\section*{The exchange-correlation energy from the system- and spherically averaged hole}

\subsection*{Definitions and the claim}

Hartree atomic units are used, with lengths in bohr and energies in hartree. The system has a fixed number $N\ge 2$ of nonrelativistic electrons in normalised antisymmetric states. Their kinetic energy operator is $\hat T$ and their repulsion is $\hat W=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$. Fix a density $n(\mathbf r)$ that integrates to $N$. For a coupling constant $0\le\lambda\le1$, minimise over the states with this density:
\begin{equation}
F_\lambda=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat W|\Psi\rangle .
\label{eq:F}
\end{equation}
We assume that a state $\Psi_\lambda$ attains the minimum, write $\langle\cdots\rangle_\lambda$ for its expectation values, and set $W_\lambda=\langle\hat W\rangle_\lambda$. Since $F_0$ is the Kohn--Sham kinetic energy, the exchange-correlation energy is defined by
\begin{equation}
E_{xc}=F_1-F_0-U,\qquad
U=\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:Exc}
\end{equation}
The pair density $P_\lambda$ counts ordered pairs, summed over spins, and defines the pair correlation function $g_\lambda$:
\begin{equation}
P_\lambda(\mathbf r,\mathbf r')=\Big\langle\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i)\,\delta(\mathbf r'-\mathbf r_j)\Big\rangle_\lambda
=n(\mathbf r)n(\mathbf r')\,g_\lambda(\mathbf r,\mathbf r').
\label{eq:P}
\end{equation}
A bar denotes the average $\int_0^1d\lambda$, which we assume to exist. Where $n(\mathbf r)>0$, the hole around an electron at $\mathbf r$ is
\begin{equation}
\bar n_{xc}(\mathbf r,\mathbf r')=n(\mathbf r')\,[\bar g(\mathbf r,\mathbf r')-1]
=\frac{\bar P(\mathbf r,\mathbf r')}{n(\mathbf r)}-n(\mathbf r').
\label{eq:hole}
\end{equation}
Averaging it over the position of that electron and over the directions of the separation $\mathbf u=\mathbf r'-\mathbf r$ gives the system- and spherically averaged hole,
\begin{equation}
\langle\bar n_{xc}(u)\rangle=\frac1N\int d^3r\,n(\mathbf r)\int\frac{d\Omega_{\mathbf u}}{4\pi}\,\bar n_{xc}(\mathbf r,\mathbf r+\mathbf u).
\label{eq:avg}
\end{equation}
We take $U$, $W_\lambda$ and $\bar W$ to be finite. Because $|n(\mathbf r)\bar n_{xc}|\le\bar P+n(\mathbf r)n(\mathbf r')$, the Coulomb integrals over the hole then converge absolutely and may be taken in any order.

The claim consists of an energy formula and a sum rule:
\begin{equation}
E_{xc}=2\pi N\int_0^\infty u\,\langle\bar n_{xc}(u)\rangle\,du ,
\label{eq:energy}
\end{equation}
\begin{equation}
4\pi\int_0^\infty u^2\,\langle\bar n_{xc}(u)\rangle\,du=-1 .
\label{eq:sum}
\end{equation}
At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Route 1: the Hellmann--Feynman theorem and pairs in real space}

\paragraph{Step 1: differentiate along the connection.}
Assume that for each $\lambda$ there is a local potential $v_\lambda$ for which $\Psi_\lambda$ is a ground state of
\begin{equation}
\hat H_\lambda=\hat T+\lambda\hat W+\sum_i v_\lambda(\mathbf r_i),
\end{equation}
and that $\Psi_\lambda$ and $v_\lambda$ are continuously differentiable in $\lambda$. The ground-state energy is $E_\lambda=F_\lambda+\int n\,v_\lambda\,d^3r$.

\begin{quote}
\textbf{Predict.} The potential $v_\lambda$ is unknown. Does it appear in $dF_\lambda/d\lambda$?
\end{quote}

In the derivative of $\langle\hat H_\lambda\rangle_\lambda$, the terms that contain $\partial_\lambda\Psi_\lambda$ add up to $E_\lambda\,\partial_\lambda\langle\Psi_\lambda|\Psi_\lambda\rangle=0$. What remains is the Hellmann--Feynman theorem,
\begin{equation}
\frac{dE_\lambda}{d\lambda}=W_\lambda+\int n\,\frac{\partial v_\lambda}{\partial\lambda}\,d^3r .
\end{equation}
The density does not change with $\lambda$, so the last term is the derivative of $\int n\,v_\lambda\,d^3r$. It cancels from $dF_\lambda/d\lambda$, which equals $W_\lambda$. Integrating from $0$ to $1$ and using \eqref{eq:Exc} gives
\begin{equation}
E_{xc}=\bar W-U .
\label{eq:ac1}
\end{equation}
The difference in kinetic energy between $\Psi_1$ and $\Psi_0$, which is part of $F_1-F_0$, is thereby contained in an average of the repulsion.

\paragraph{Step 2: introduce the hole.}
The sum in \eqref{eq:P} counts each pair twice, so $\bar W=\frac12\iint\bar P/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$. By \eqref{eq:hole}, $\bar P=n(\mathbf r)n(\mathbf r')+n(\mathbf r)\bar n_{xc}$. The first term gives $U$, which cancels in \eqref{eq:ac1} and leaves
\begin{equation}
E_{xc}=\frac12\iint\frac{n(\mathbf r)\,\bar n_{xc}(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:double}
\end{equation}

\paragraph{Step 3: count the electrons.}
Integrate \eqref{eq:P} over $\mathbf r'$.

\begin{quote}
\textbf{Predict.} How many electrons does the hole contain, and does the number depend on $\mathbf r$ or on $\lambda$?
\end{quote}

Each electron $i$ has $N-1$ partners $j$, so $\int P_\lambda\,d^3r'=(N-1)\,n(\mathbf r)$ at every $\lambda$. Equation \eqref{eq:hole} then gives, at every $\mathbf r$ where the hole is defined,
\begin{equation}
\int\bar n_{xc}(\mathbf r,\mathbf r')\,d^3r'=(N-1)-N=-1 .
\label{eq:count}
\end{equation}
Multiply by $n(\mathbf r)/N$, integrate over $\mathbf r$, and write $d^3r'=u^2\,du\,d\Omega_{\mathbf u}$. With the definition \eqref{eq:avg}, the outcome is the sum rule \eqref{eq:sum}.

\paragraph{Step 4: centre the coordinates on the electron.}
In \eqref{eq:double}, replace $\mathbf r'$ by $\mathbf r+\mathbf u$ at fixed $\mathbf r$. The Jacobian is $1$.

\begin{quote}
\textbf{Predict.} Expand the hole in spherical harmonics of the direction of $\mathbf u$. Which terms contribute to the energy?
\end{quote}

The kernel $1/u$ depends neither on $\mathbf r$ nor on the direction of $\mathbf u$, so it moves outside both integrals:
\begin{equation}
E_{xc}=\frac12\int_0^\infty du\,\frac{u^2}{u}\int d^3r\,n(\mathbf r)\int d\Omega_{\mathbf u}\,\bar n_{xc}(\mathbf r,\mathbf r+\mathbf u).
\end{equation}
Every harmonic with $l\ge1$ integrates to zero, and the $l=0$ term carries the whole energy. By \eqref{eq:avg} the two inner integrals equal $4\pi N\langle\bar n_{xc}(u)\rangle$. The prefactor becomes $\frac12\cdot4\pi N=2\pi N$, which proves \eqref{eq:energy}.

\paragraph{Step 5: read the result as a mean inverse distance.}
Define the weight $p(u)=-4\pi u^2\langle\bar n_{xc}(u)\rangle$. By \eqref{eq:sum} it integrates to $1$; no premise on its sign is needed. Equation \eqref{eq:energy} becomes
\begin{equation}
E_{xc}=-\frac N2\Big\langle\frac1u\Big\rangle,\qquad
\Big\langle\frac1u\Big\rangle=\int_0^\infty\frac{p(u)}{u}\,du .
\label{eq:mean}
\end{equation}
Two holes with the same average \eqref{eq:avg} therefore give the same energy per electron, however much they differ at individual points.

\begin{quote}
\textbf{Predict.} Does the sum rule fix the energy?
\end{quote}

It does not. For $s>0$ the function $s^3\langle\bar n_{xc}(su)\rangle$ also satisfies \eqref{eq:sum}, as the substitution $u\to u/s$ shows, but its $\langle1/u\rangle$ is multiplied by $s$. Shrinking a normalised hole to half its size doubles the magnitude of its energy.

\subsection*{Route 2: variational bounds and density fluctuations}

This route starts again from the definitions \eqref{eq:F}--\eqref{eq:avg} and uses no result of Route 1.

\paragraph{Step 1: bracket the energy.}
The set of trial states in \eqref{eq:F} is the same for all couplings. Take two couplings $\mu>\lambda$.

\begin{quote}
\textbf{Predict.} Use $\Psi_\lambda$ as a trial state for $F_\mu$, and $\Psi_\mu$ as a trial state for $F_\lambda$. Can the repulsion rise with the coupling?
\end{quote}

The first choice gives $F_\mu\le F_\lambda+(\mu-\lambda)W_\lambda$, and the second gives $F_\lambda\le F_\mu-(\mu-\lambda)W_\mu$. Together,
\begin{equation}
(\mu-\lambda)\,W_\mu\le F_\mu-F_\lambda\le(\mu-\lambda)\,W_\lambda .
\label{eq:bounds}
\end{equation}
Hence $W_\lambda$ cannot rise. Divide the interval from $0$ to $1$ into $M$ equal parts and add the inequalities for all parts. The middle terms telescope:
\begin{equation}
\frac1M\sum_{m=1}^{M}W_{m/M}\le F_1-F_0\le\frac1M\sum_{m=0}^{M-1}W_{m/M}.
\label{eq:bracket}
\end{equation}
The two bounds differ by $(W_0-W_1)/M$. They are Riemann sums of a bounded monotonic function, so both tend to $\bar W$ as $M\to\infty$. Thus $F_1-F_0=\bar W$ and $E_{xc}=\bar W-U$, obtained without a derivative.

\paragraph{Step 2: resolve the repulsion into waves.}
Define the density wave $\hat\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$. Its mean $n_{\mathbf k}$ is the Fourier transform of $n$ and is independent of $\lambda$. Its variance per electron is the static structure factor,
\begin{equation}
S_\lambda(\mathbf k)=\frac{\langle|\hat\rho_{\mathbf k}|^2\rangle_\lambda-|n_{\mathbf k}|^2}{N}.
\label{eq:S}
\end{equation}
We write $S_\lambda(k)$ for its average over the directions of $\mathbf k$. The same average turns $e^{i\mathbf k\cdot\mathbf u}$ into $\frac12\int_{-1}^1e^{ikut}\,dt=\sin(ku)/(ku)$.

To make the wave-vector integrals converge absolutely, damp the Coulomb transform $4\pi/k^2$ with a length $\eta>0$:
\begin{equation}
w_\eta(u)=\int\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}\,e^{-\eta k}e^{i\mathbf k\cdot\mathbf u}
=\frac2\pi\int_0^\infty e^{-\eta k}\,\frac{\sin ku}{ku}\,dk
=\frac{2}{\pi u}\arctan\frac u\eta .
\label{eq:kernel}
\end{equation}
As $\eta\to0$, $w_\eta$ increases to $1/u$. By monotone convergence, $\bar W$ and $U$ are the limits of the same quantities computed with $w_\eta$.

\begin{quote}
\textbf{Predict.} The repulsion contains $\sum_{i\ne j}e^{i\mathbf k\cdot(\mathbf r_j-\mathbf r_i)}$. How does this differ from $|\hat\rho_{\mathbf k}|^2$?
\end{quote}

It lacks the $N$ terms with $i=j$, each equal to $1$. Under the wave-vector integral, $W_\lambda$ therefore contains $\langle|\hat\rho_{\mathbf k}|^2\rangle_\lambda-N$, while $U$ contains $|n_{\mathbf k}|^2$. Their difference is $N[S_\lambda(\mathbf k)-1]$. Averaging over $\lambda$ and doing the angular integral gives
\begin{equation}
\begin{aligned}
E_{xc}&=\lim_{\eta\to0}\frac N2\int\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}\,e^{-\eta k}\,[\bar S(\mathbf k)-1]\\
&=\lim_{\eta\to0}\frac N\pi\int_0^\infty e^{-\eta k}\,[\bar S(k)-1]\,dk .
\end{aligned}
\label{eq:kspace}
\end{equation}

\paragraph{Step 3: find the function whose transform is $\bar S-1$.}
Transforming \eqref{eq:P} and subtracting $|n_{\mathbf k}|^2$ gives
\begin{equation}
N[\bar S(\mathbf k)-1]=\iint[\bar P(\mathbf r,\mathbf r')-n(\mathbf r)n(\mathbf r')]\,e^{i\mathbf k\cdot(\mathbf r'-\mathbf r)}\,d^3r\,d^3r' .
\end{equation}
After averaging over the directions of $\mathbf k$, the exponential becomes a function of the distance $u$. By \eqref{eq:hole} and \eqref{eq:avg}, the bracket integrated over all pairs with distances between $u$ and $u+du$ is $4\pi Nu^2\langle\bar n_{xc}(u)\rangle\,du$. Therefore
\begin{equation}
\bar S(k)-1=4\pi\int_0^\infty u^2\,\langle\bar n_{xc}(u)\rangle\,\frac{\sin ku}{ku}\,du .
\label{eq:transform}
\end{equation}

\begin{quote}
\textbf{Predict.} What is $\bar S(0)$, and what does it say about the hole?
\end{quote}

At $k=0$ the density wave is the particle number, which has no variance. So $\bar S(0)=0$, and \eqref{eq:transform} at $k=0$ is the sum rule \eqref{eq:sum}.

\paragraph{Step 4: sum over wave numbers.}
Insert \eqref{eq:transform} into \eqref{eq:kspace} and do the $k$ integral with \eqref{eq:kernel}:
\begin{equation}
E_{xc}=\lim_{\eta\to0}4N\int_0^\infty u\,\langle\bar n_{xc}(u)\rangle\arctan\frac u\eta\,du .
\end{equation}
The arctangent is bounded by $\pi/2$ and tends to it, and $u\langle\bar n_{xc}(u)\rangle$ is absolutely integrable. Dominated convergence gives the prefactor $4N\cdot\pi/2=2\pi N$. This proves \eqref{eq:energy} a second time, and with the sum rule it yields \eqref{eq:mean}.

\subsection*{What each route assumes}

\paragraph{Both routes} assume a density held fixed along the connection, a minimising state at each coupling, existing averages over $\lambda$, and finite Coulomb energies. Both use an interaction that depends on the distance between two electrons and on nothing else. That property produces the two averages in \eqref{eq:avg}; the density itself need be neither uniform nor spherical.

\paragraph{Route 1} assumes in addition that $n$ is a ground-state density of a local potential at every coupling, and that state and potential vary smoothly with $\lambda$. Its counting argument gives the sum rule \eqref{eq:count} at each electron position, before the system average is taken.

\paragraph{Route 2} needs neither the potential nor the smoothness. It uses the minimum property in \eqref{eq:F} and the Fourier representation \eqref{eq:kernel}. If several states attain the minimum, \eqref{eq:bounds} holds for any choice among them, so the energy is independent of the choice. With the exchange energy defined as $E_x=W_0-U$, the monotonicity of $W_\lambda$ also gives $E_{xc}\le E_x$.

\begin{quote}
\textbf{Predict.} Replace $\Psi_\lambda$ by a mixture of states with mean particle number $N$ and variance $\sigma^2$. What becomes of the sum rule?
\end{quote}

Equation \eqref{eq:transform} keeps its form, but \eqref{eq:S} now gives $\bar S(0)=\sigma^2/N$. The hole integrates to $-1+\sigma^2/N$. A fixed particle number is thus the premise that normalises $p(u)$.

\subsection*{Both routes for aluminium as jellium}

Model aluminium as a spin-unpolarised uniform electron gas on a neutralising background, with $r_s=2.07$. Then $n=3/(4\pi r_s^3)=0.0269$ bohr$^{-3}$ and $k_F=(3\pi^2n)^{1/3}=0.927$ bohr$^{-1}$. We assume that the formulas for the energy per electron carry over to the limit $N\to\infty$ at fixed $n$, and take $\Psi_0$ to be the filled Fermi sphere.

\paragraph{Exchange in real space.}
Let $x=k_Fu$, and let $j_0=\sin x/x$ and $j_1=(\sin x-x\cos x)/x^2$. Summing plane waves over the Fermi sphere gives the density matrix of one spin, $\gamma(u)=(3n/2)\,j_1/x$. For this determinant $P_0=n^2-2\gamma^2$, so the hole at $\lambda=0$ and its weight are
\begin{equation}
\langle n_x(u)\rangle=-\frac{9n}{2}\Big(\frac{j_1}{x}\Big)^2,\qquad p_x(u)\,du=\frac6\pi\,j_1^2\,dx .
\end{equation}
Differentiation verifies that
\begin{equation}
\frac{d}{dx}\big(j_0^2+j_1^2\big)=-\frac{4j_1^2}{x},\qquad
\frac{d}{dx}\big[x\,(j_0^2+j_1^2)\big]=j_0^2-3j_1^2 .
\end{equation}
The second identity, with $\int_0^\infty j_0^2\,dx=\pi/2$, gives $\int_0^\infty j_1^2\,dx=\pi/6$, so $p_x$ is normalised. The first gives $\int_0^\infty(j_1^2/x)\,dx=1/4$. Hence
\begin{equation}
\Big\langle\frac1u\Big\rangle_x=\frac{3k_F}{2\pi},\qquad \frac{E_x}{N}=-\frac{3k_F}{4\pi}.
\label{eq:ex}
\end{equation}

\paragraph{Exchange from fluctuations.}
For $k>0$, $\hat\rho_{\mathbf k}$ shifts the wave vector of one electron, and the shift is allowed if the final state is empty. So $1-S_0$ is the fraction of the Fermi sphere that overlaps a copy displaced by $k$. With $q=k/k_F\le2$, the overlap consists of two caps:
\begin{equation}
1-S_0=\frac32\int_{q/2}^1(1-t^2)\,dt=1-\frac{3q}{4}+\frac{q^3}{16}.
\end{equation}
For $q>2$ there is no overlap and $S_0=1$.

\begin{quote}
\textbf{Predict.} What must the area under $1-S_0$, plotted against $q$, be if the routes agree?
\end{quote}

The area is $2-\frac32+\frac14=\frac34$. Equation \eqref{eq:kspace} then gives $E_x/N=-3k_F/(4\pi)$, in agreement with \eqref{eq:ex}.

\paragraph{A model for the coupling average.}
Assume that each density wave has a single frequency $\omega_\lambda(k)$, so that the $f$-sum rule gives $S_\lambda=k^2/(2\omega_\lambda)$. Assume further that $\omega_\lambda^2=\omega_0^2+4\pi n\lambda$, with $\omega_0=k^2/(2S_0)$. Then
\begin{equation}
S_\lambda=\frac{S_0}{\sqrt{1+\lambda a}},\qquad
\bar S=\frac{2S_0}{1+\sqrt{1+a}},\qquad
a=\frac{4\pi n}{\omega_0^2}=\frac{16\,S_0^2}{3\pi k_Fq^4}.
\end{equation}
Since $0\le\bar S\le S_0$, the model meets the condition $\bar S\to0$ as $k\to0$.

\begin{quote}
\textbf{Predict.} Is the length $1/\langle1/u\rangle$ of the averaged hole larger or smaller than that of the exchange hole?
\end{quote}

It is smaller, because a lower structure factor makes \eqref{eq:kspace} more negative. The table lists $\varepsilon=(k_F/\pi)\int_0^\infty(S-1)\,dq$ and $\langle1/u\rangle=-2\varepsilon$ for each structure factor $S$. The first row belongs to jellium, and the others to the assumed single-frequency model of it.

Compared with the exchange-only $S_0$, the model's $\bar S$ is lower at every $q>0$ and its $S_1$ is lower still, as the plot shows for $r_s=2.07$; both start quadratically in $q$, whereas $S_0$ starts linearly. The area between each curve and the line $S=1$, multiplied by $-k_F/\pi$, is the corresponding $\varepsilon$ in the table. The strip between $S_0$ and $\bar S$ therefore gives the correlation energy.

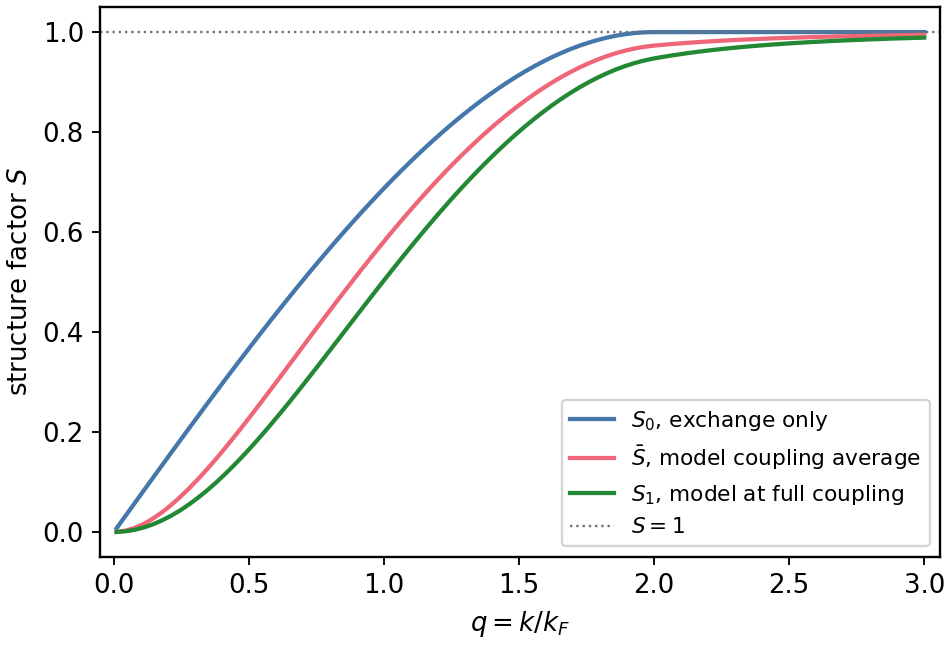

\begin{center}
\begin{tabular}{lccc}
\hline
Structure factor & $\varepsilon$ (eV) & $\langle1/u\rangle$ (bohr$^{-1}$) & $1/\langle1/u\rangle$ (bohr)\\
\hline
$S_0$ & $-6.02$ & $0.443$ & $2.26$\\
$S_{1/2}$ & $-7.69$ & $0.565$ & $1.77$\\
$S_1$ & $-8.57$ & $0.630$ & $1.59$\\
$\bar S$ & $-7.58$ & $0.557$ & $1.79$\\
\hline
\end{tabular}
\end{center}

The model's $S_\lambda$ falls with $\lambda$, so the sums in \eqref{eq:bracket}, with $U$ subtracted, bracket its coupling average. For $M=2$ they place $E_{xc}/N$ between $-8.13$ eV and $-6.85$ eV. The full average is $E_{xc}/N=-7.58$ eV. Its correlation part, $(E_{xc}-E_x)/N=-1.56$ eV, corresponds through \eqref{eq:mean} to a contraction of the length $1/\langle1/u\rangle$ from $2.26$ bohr to $1.79$ bohr.